# Truncation error of a multipole expansion

## Premises and conventions

Point charges $q_1,\dots,q_N$ sit at fixed positions $\mathbf s_i$ in an unbounded, homogeneous, isotropic, linear medium of dielectric constant $\kappa$. All lie within a sphere of radius $a$ about the origin, $s_i\le a$, and the field point $\mathbf r$ lies outside it, $r>a$. In SI units, with the potential vanishing at infinity, Coulomb's law and superposition give

$$
\Phi(\mathbf r)=k\sum_i\frac{q_i}{|\mathbf r-\mathbf s_i|},\qquad k=\frac{1}{4\pi\varepsilon_0\kappa}. \tag{1}
$$

We define the total absolute charge and the ratio of radii,

$$
A=\sum_i|q_i|,\qquad t=\frac ar<1 .
$$

The spherical harmonics $Y_{lm}$ are orthonormal and carry the Condon–Shortley phase, and $C_{lm}=\sqrt{4\pi/(2l+1)}\,Y_{lm}$. Rotations are active. With angular momentum in units of $\hbar$, their matrices are

$$
D^l_{mm'}(\alpha,\beta,\chi)=\langle lm|e^{-i\alpha J_z}e^{-i\beta J_y}e^{-i\chi J_z}|lm'\rangle .
$$

We use two standard properties of these matrices. They form a unitary representation of the rotation group, and for integer $l$ their column $m'=0$ consists of spherical harmonics:

$$
D^l_{m0}(\alpha,\beta,\chi)=C^*_{lm}(\beta,\alpha),\qquad D^l_{00}(\alpha,\beta,\chi)=P_l(\cos\beta). \tag{2}
$$

Here $\beta$ and $\alpha$ are the polar angle and azimuth of the direction into which the rotation carries $\hat{\mathbf z}$, and $P_l$ is the Legendre polynomial.

## Expansion of the inverse distance

Consider one source point $\mathbf s$. Let $\gamma$ be the angle between $\mathbf s$ and $\mathbf r$, and put $x=s/r<1$. The law of cosines gives

$$
|\mathbf r-\mathbf s|^2=r^2(1-2x\cos\gamma+x^2)=r^2(1-xe^{i\gamma})(1-xe^{-i\gamma}).
$$

The inverse square root of each of the last two factors follows from the binomial series

$$
(1-w)^{-1/2}=\sum_{n=0}^\infty c_nw^n,\qquad c_n=\frac1{4^n}\binom{2n}{n}>0,
$$

which converges absolutely for $|w|<1$. The series for $w=xe^{i\gamma}$ and $w=xe^{-i\gamma}$ are complex conjugates, so their product is the positive root required for a distance. Absolute convergence allows us to multiply them term by term and collect powers of $x$. The coefficients of $(1-2x\cos\gamma+x^2)^{-1/2}$ are the Legendre polynomials, by their generating function, and therefore

$$
\frac1{|\mathbf r-\mathbf s|}=\sum_{l=0}^\infty\frac{s^l}{r^{l+1}}P_l(\cos\gamma),\qquad
P_l(\cos\gamma)=\sum_{n=0}^lc_nc_{l-n}\,e^{i(l-2n)\gamma}. \tag{3}
$$

The second formula bounds the coefficients. Every product $c_nc_{l-n}$ is positive and every exponential has unit modulus, so the triangle inequality gives $|P_l(\cos\gamma)|\le\sum_nc_nc_{l-n}=P_l(1)$. At $\gamma=0$ the generating function reduces to $1/(1-x)=\sum_lx^l$, whence $P_l(1)=1$. Thus

$$
|P_l(\cos\gamma)|\le1 \tag{4}
$$

for every $l$ and every real angle, with equality at $\gamma=0$.

## Separation of source and field point

The angle $\gamma$ involves both directions, which a product of rotation matrices separates. Let the rotation $G_1$ carry $\hat{\mathbf z}$ into $\hat{\mathbf r}$, and let $G_2$ carry $\hat{\mathbf z}$ into $\hat{\mathbf s}$. Rotations preserve scalar products, so

$$
\hat{\mathbf z}\cdot G_1^{-1}G_2\,\hat{\mathbf z}=\hat{\mathbf r}\cdot\hat{\mathbf s}=\cos\gamma .
$$

The second Euler angle of $G_1^{-1}G_2$ is therefore $\gamma$. The representation property, unitarity and Eq. (2) then yield the addition theorem,

$$
P_l(\cos\gamma)=D^l_{00}(G_1^{-1}G_2)=\sum_{m=-l}^lD^l_{m0}(G_1)^*D^l_{m0}(G_2)=\sum_{m=-l}^lC_{lm}(\hat{\mathbf r})\,C^*_{lm}(\hat{\mathbf s}). \tag{5}
$$

Insert Eqs. (3) and (5) into Eq. (1). The sum over charges is finite and may be exchanged with the sum over $l$. The result is the multipole series, whose partial sum through order $p$ we call $\Phi_p$:

$$
\Phi_p(\mathbf r)=k\sum_{l=0}^p\sum_{m=-l}^l\frac{Q_{lm}\,C_{lm}(\hat{\mathbf r})}{r^{l+1}},\qquad
Q_{lm}=\sum_iq_is_i^l\,C^*_{lm}(\hat{\mathbf s}_i). \tag{6}
$$

A charge at the origin contributes $q_i$ to $Q_{00}$ and nothing to the higher moments. The partial sum contains $\sum_{l=0}^p(2l+1)=(p+1)^2$ moments. Since it keeps all values of $m$ for each retained $l$, Eq. (5) shows that it is independent of the orientation of the axes.

## The error bound

Define the truncation error $\Delta_p=\Phi-\Phi_p$. Undoing the sum over $m$ by Eq. (5), we have

$$
\Delta_p(\mathbf r)=\frac kr\sum_iq_i\sum_{l=p+1}^\infty\Big(\frac{s_i}{r}\Big)^lP_l(\cos\gamma_i),
$$

where $\gamma_i$ is the angle between $\mathbf s_i$ and $\mathbf r$. Apply the triangle inequality to both sums and use Eq. (4). What remains for each charge is the geometric tail $\sum_{l>p}x^l=x^{p+1}/(1-x)$ with $x=s_i/r$, so

$$
|\Delta_p(\mathbf r)|\le k\sum_i\frac{|q_i|}{r-s_i}\Big(\frac{s_i}{r}\Big)^{p+1}.
$$

Both $1/(r-s_i)$ and $(s_i/r)^{p+1}$ increase with $s_i$ on $0\le s_i<r$. Replacing every $s_i$ by $a$ therefore preserves the inequality and gives the main result:

$$
\boxed{\;|\Delta_p(\mathbf r)|\le B_p(r)\equiv\frac{kA}{r-a}\Big(\frac ar\Big)^{p+1},\qquad r>a.\;} \tag{7}
$$

The bound holds in every direction and for any signs of the charges. It falls by the factor $a/r$ with each added order. It also decreases with $r$, so the series converges uniformly in every region $r\ge r_0$ with $r_0>a$.

No smaller bound can be formed from $A$, $a$, $r$ and $p$. To see this, take a single charge $q$ at $\mathbf s=a\hat{\mathbf r}$. Then $\gamma=0$, every Legendre polynomial equals one, and

$$
\Delta_p=\frac{kq}{r-a}-\frac{kq}{r}\,\frac{1-t^{p+1}}{1-t}=\frac{kq}{r-a}\,t^{p+1}. \tag{8}
$$

Since $A=|q|$, this charge attains equality in Eq. (7).

## The order needed for a given accuracy

We measure the error against $kA/r$, the potential that the total absolute charge would produce from the origin. Accuracy $\eta$, with $0<\eta<1$, then means $|\Delta_p|\le\eta\,kA/r$. Because $r-a=r(1-t)$, Eq. (7) guarantees this accuracy if

$$
\frac{t^{p+1}}{1-t}\le\eta .
$$

Take logarithms and divide by $\ln t=-\ln(r/a)$, which is negative and reverses the inequality:

$$
p+1\ge\nu\equiv\frac{\ln(1/\eta)+\ln[1/(1-t)]}{\ln(r/a)},\qquad p_*=\lceil\nu\rceil-1. \tag{9}
$$

Here $\lceil\nu\rceil$ is the least integer not below $\nu$. By Eq. (8), $p_*$ is the lowest order that secures accuracy $\eta$ for every arrangement of charges within the sphere.

At fixed $r/a$, both the second term of the numerator and the rounding to an integer stay bounded as $\eta\to0$. Hence

$$
p_*\sim\frac{\ln(1/\eta)}{\ln(r/a)}\qquad(\eta\to0,\ r/a\text{ fixed}), \tag{10}
$$

in the sense that the ratio of the two sides tends to one. Dividing $\eta$ by ten raises $\nu$ by $\ln10/\ln(r/a)$, and the number of moments grows as $\ln^2(1/\eta)$. At fixed $\eta$, Eq. (9) shows that $p_*$ diverges as $r$ approaches $a$.

An error relative to $\Phi$ itself requires a lower bound on $|\Phi|$. If all charges have the same sign, then $|\mathbf r-\mathbf s_i|\le r+a$ gives $|\Phi|\ge kA/(r+a)$, and so

$$
\frac{|\Delta_p|}{|\Phi|}\le\frac{1+t}{1-t}\,t^{p+1}.
$$

For mixed signs no bound of this kind exists. Add a charge $-qr/(r-a)$ at the origin to the example of Eq. (8): the potential at $\mathbf r$ becomes zero, while $\Delta_p$ is unchanged. A relative bound can still be obtained once $\Phi_p$ is known. The triangle inequality gives $|\Phi|\ge|\Phi_p|-B_p$, so

$$
\frac{|\Delta_p|}{|\Phi|}\le\frac{B_p}{|\Phi_p|-B_p}\qquad\text{if }|\Phi_p|>B_p. \tag{11}
$$

## Consequence for the levels of a quantum dot

Let an electron of charge $-e$ be confined by a hard wall to a ball of radius $b$, centred at a distance $d>a+b$ from the origin. Its Hamiltonian without the charges, $H_0$, is taken to be self-adjoint and bounded below, with a discrete spectrum. We compare $H=H_0-e\Phi$ with $H_p=H_0-e\Phi_p$.

Every point of the dot has $r\ge r_0=d-b>a$, and $B_p$ decreases with $r$. For any normalised wave function $\psi$ in the dot, therefore,

$$
|\langle\psi|H-H_p|\psi\rangle|\le e\int|\psi|^2\,|\Delta_p|\,d^3r\le eB_p(r_0).
$$

By the min–max principle, the $n$th eigenvalue in ascending order is the minimum, over $n$-dimensional subspaces, of the largest expectation value in the subspace. No expectation value changes by more than $eB_p(r_0)$, so neither do these maxima or their minimum. The eigenvalues $E_n$ of $H$ and $E_n^{(p)}$ of $H_p$ thus obey

$$
|E_n-E_n^{(p)}|\le eB_p(r_0)\qquad\text{for every }n. \tag{12}
$$

## Numerical illustration: donors and gate charges near a silicon dot

Take an unbounded medium with the static dielectric constant of silicon, $\kappa$ = 11.7 (compiled value at 300 K, Ioffe Institute). Three ionised donors and three gate charges are modelled as fixed point charges in this medium. Their charges and positions are assumed parameters, so the results below are those of the model.

| Source | $q_i/e$ | $s_x$ (nm) | $s_y$ (nm) | $s_z$ (nm) |
|---|---|---|---|---|
| donor | 1 | 0 | 6 | 8 |
| donor | 1 | -4 | 2 | 4 |
| donor | 1 | 3 | -6 | 2 |
| gate charge | -1 | 6 | 0 | -8 |
| gate charge | -1 | -6 | 0 | -8 |
| gate charge | -1 | 0 | -6 | -8 |

The set is neutral, so $Q_{00}=0$, while $A=6e$. The largest distance from the origin is $a$ = 10 nm. The dot has an assumed radius $b$ = 5 nm and is centred on the positive $z$ axis at an assumed distance $d$ = 30 nm. Its nearest point lies at $r_0$ = 25 nm, where $t$ = 0.40 and $kA/r_0$ = 29.5 mV.

We require every level of the dot to within 0.01 meV. By Eq. (12) this is ensured by the accuracy $\eta$ = 3.39 × 10⁻⁴ at $r_0$. The asymptotic estimate (10) is 8.72. The full expression (9) gives $\nu$ = 9.28, hence $p_*$ = 9, with 100 moments.

At the nearest point of the dot, the direct sum (1) gives $\Phi$ = 6.6880 mV. The partial sums (6), their errors and the bound (7) at that point are as follows.

| $p$ | $\Phi_p$ (mV) | $\lvert\Delta_p\rvert$ (mV) | $B_p$ (mV) |
|---|---|---|---|
| 1 | 7.4829 | 0.795 | 7.88 |
| 2 | 6.6598 | 0.0282 | 3.15 |
| 3 | 6.7029 | 0.0150 | 1.26 |
| 4 | 6.7577 | 0.0697 | 0.504 |
| 6 | 6.6949 | 0.00688 | 0.0807 |
| 8 | 6.6871 | 8.79 × 10⁻⁴ | 0.0129 |
| 9 | 6.6881 | 9.81 × 10⁻⁵ | 0.00516 |

Each error lies below its bound. The bound falls at every order, but the error need not: it is larger at $p=4$ than at $p=3$. The quantity $eB_p$ exceeds the tolerance at $p=8$ and meets it at $p=9$, in agreement with Eq. (9). At that order, Eq. (11) limits the relative error of the potential at the nearest point to 7.72 × 10⁻⁴, and Eq. (12) limits the error of every level of the model dot to 0.00516 meV.

How do the error and its bound change as the dot is moved away from the charges? The plot shows $|\Delta_p|$ and $B_p$ at the nearest point, $r_0=d-b$, against $d$ for $p=4$ and $p=9$, with the six charges and $b$ = 5 nm held fixed. Each error stays below its bound, and the bound of higher order falls faster with distance: at $d$ = 30 nm, $B_9$ is already below the tolerance of 0.01 mV, which $B_4$ meets only much farther out.

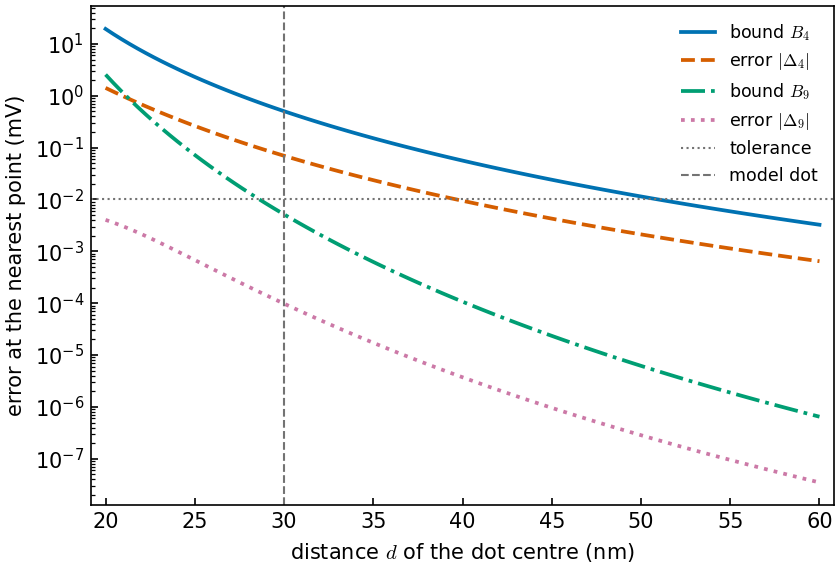

